## Turning the compression axis at a ninety-degree domain wall

**Question.** A flat wall in tetragonal BaTiO₃ separates domain $-$, with its long axis along $x$, from domain $+$, with its long axis along $y$. A fixed bias load, a compressive stress $b$ along $y$, acts throughout. A uniaxial compression $p$ along $x$ holds the wall at rest against this bias. The axis of the compression $p$ is now turned while $p$ and the bias are kept. Which way is the wall driven, and how strongly?

### The driving traction

Let $N$ be the unit normal pointing from $-$ to $+$ in the reference configuration, $V$ the wall speed along $N$, $[g]=g^+-g^-$ and $\langle g\rangle=(g^++g^-)/2$. The process is isothermal and quasi-static without body forces. $W$ is the free energy per reference volume, $P=\partial W/\partial F$, and $P:F=P_{iJ}F_{iJ}$.

Continuity of the deformation gives $[F]=a\otimes N$ and $[v]=-V[F]N=-Va$. Equilibrium gives $\operatorname{Div}P=0$ in the domains and $[P]N=0$ at the wall, where the common traction is $t=PN$.

The power of the external tractions is the integral of $P:\dot F$ over the volume plus that of $t\cdot[v]$ over the wall. The stored energy changes at the volume integral of $\dot W=P:\dot F$ minus the wall integral of $V[W]$. The difference is the dissipation, which per reference area of wall is $fV$ with

$$f=[W]-t\cdot a=[W]-\langle P\rangle:[F]=N\cdot[\Sigma]N,\qquad \Sigma=WI-F^{T}P .$$

Since $fV\ge 0$, a moving wall with $f>0$ advances into $+$. A closed interface of constant energy $\gamma$ per reference area is in equilibrium when $f=\gamma K$, with $K=\operatorname{Div}_S N$ (for a sphere of radius $r$ with outward normal, $K=2/r$). A flat wall has $K=0$, so its equilibrium condition is the Maxwell relation $f=0$.

### The two domains

The same derivation holds in linear elasticity, with $P$ replaced by the symmetric stress $\sigma$ and $F$ by $I+\nabla u$. The model has no electric field. The domains are two orientations of the same crystal, so they have the same stress-free energy $w$, and the model gives them the same stiffness $C$:

$$W^\pm=w+\tfrac12(\varepsilon-\varepsilon^\pm):C:(\varepsilon-\varepsilon^\pm).$$

The spontaneous strains $\varepsilon^\pm$ are measured from a cube of edge $a_r=(2a+c)/3$. Their jump is

$$[\varepsilon^\pm]=\operatorname{diag}(-s,s,0),\qquad s=\frac{c-a}{a_r}.$$

It is the symmetric part of $2s\,M\otimes N$, with $N=(1,1,0)/\sqrt2$ and $M=(-1,1,0)/\sqrt2$. A uniform stress is therefore compatible with the flat wall. It produces the same elastic strain and elastic energy on both sides, so $[W]=0$.

For compression along a unit vector $n$, together with the bias along the unit vector $e_y$, $\sigma=-p\,n\otimes n-b\,e_y\otimes e_y$ and

$$f=-\sigma:[\varepsilon^\pm]=\Delta-ps\,(n_x^2-n_y^2),\qquad \Delta=bs .$$

If $n$ lies in the $xy$ plane at angle $\theta$ to $x$, this is $f=\Delta-ps\cos2\theta$.

### Prediction by reasoning

The bias alone gives $f=\Delta>0$ and drives the wall into $+$. Growth of $-$ lengthens the body along $x$, against the compression. At the starting pressure this work cancels $\Delta$.

- **Small tilt.** The lengthening along $n$ is greatest at $\theta=0$. A tilt to either side weakens the restraint, so $f$ becomes positive. Because the starting direction is a maximum, the effect begins at second order in $\theta$.
- **Axis along $N$ or $z$.** Both domains have the same spontaneous strain along $n$. The compression does no net work, and $f=\Delta$.
- **Axis along $y$.** Growth of $-$ now shortens the body along $n$. The compression assists with the strength it had in opposing, and $f=2\Delta$.
- **Hydrostatic pressure $p$ instead.** The spontaneous strains have equal traces, so again $f=\Delta$.

### Calculation

The lattice constants at 300 K, compiled values listed by Wikipedia, are $a=$ 3.994 Å and $c=$ 4.034 Å. They give $s=$ 0.00998. An assumed bias $b=$ 10 MPa then gives $\Delta=bs=$ 99.8 kPa. The starting pressure follows from $f=0$ at $\theta=0$:

$$p_M=\Delta/s=b .$$ Keeping $p=p_M$ while turning the axis in the plane gives

$$f=\Delta(1-\cos2\theta)=2\Delta\sin^2\theta .$$

| Compression | $f$ (kPa) |
|---|---|
| along $x$ | 0 |
| tilted by 10° in the plane | 6.02 |
| tilted by 20° in the plane | 23.4 |
| along $N$, along $z$, or hydrostatic | 99.8 |
| along $y$ | 200 |

Doubling the tilt from 10° to 20° multiplies $f$ by 3.88; the leading term $2\Delta\theta^2$ gives 4.

The wall can be brought back to equilibrium by changing the pressure at fixed angle. Setting $f=0$ gives

$$p=\frac{p_M}{\cos2\theta},\qquad 0\le\theta<\pi/4 .$$

At 10° this is 10.6 MPa, and at 20° it is 13.1 MPa. The required pressure grows without bound as $\theta\to\pi/4$. For $\pi/4<\theta\le\pi/2$ the solution has $p<0$: balance then requires tension along $n$.

The driving traction $f$ is plotted against the in-plane angle $\theta$ for three fixed pressures, $p_M$, 10.6 MPa and 13.1 MPa, with the bias held at 10 MPa. At $p_M$ it rises from zero as soon as the axis turns, while the two higher pressures make it negative at first and move the equilibrium to 10° and 20°. All three curves meet at $f=\Delta$ when $\theta=\pi/4$, where the compression does no net work and its strength no longer matters.

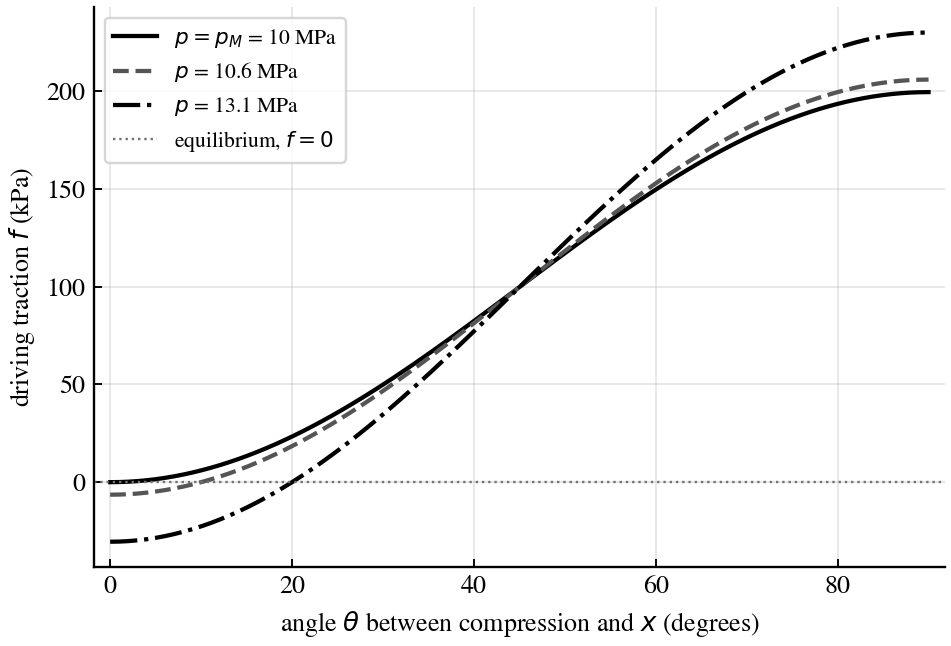

**Answer.** Every turn of the axis away from $x$ within the plane, up to $\pi/2$, drives the wall into $+$, so that the domain with its long axis along $x$ grows. The driving traction rises from zero as $2\Delta\sin^2\theta$ and reaches $2\Delta$ when the compression lies along $y$.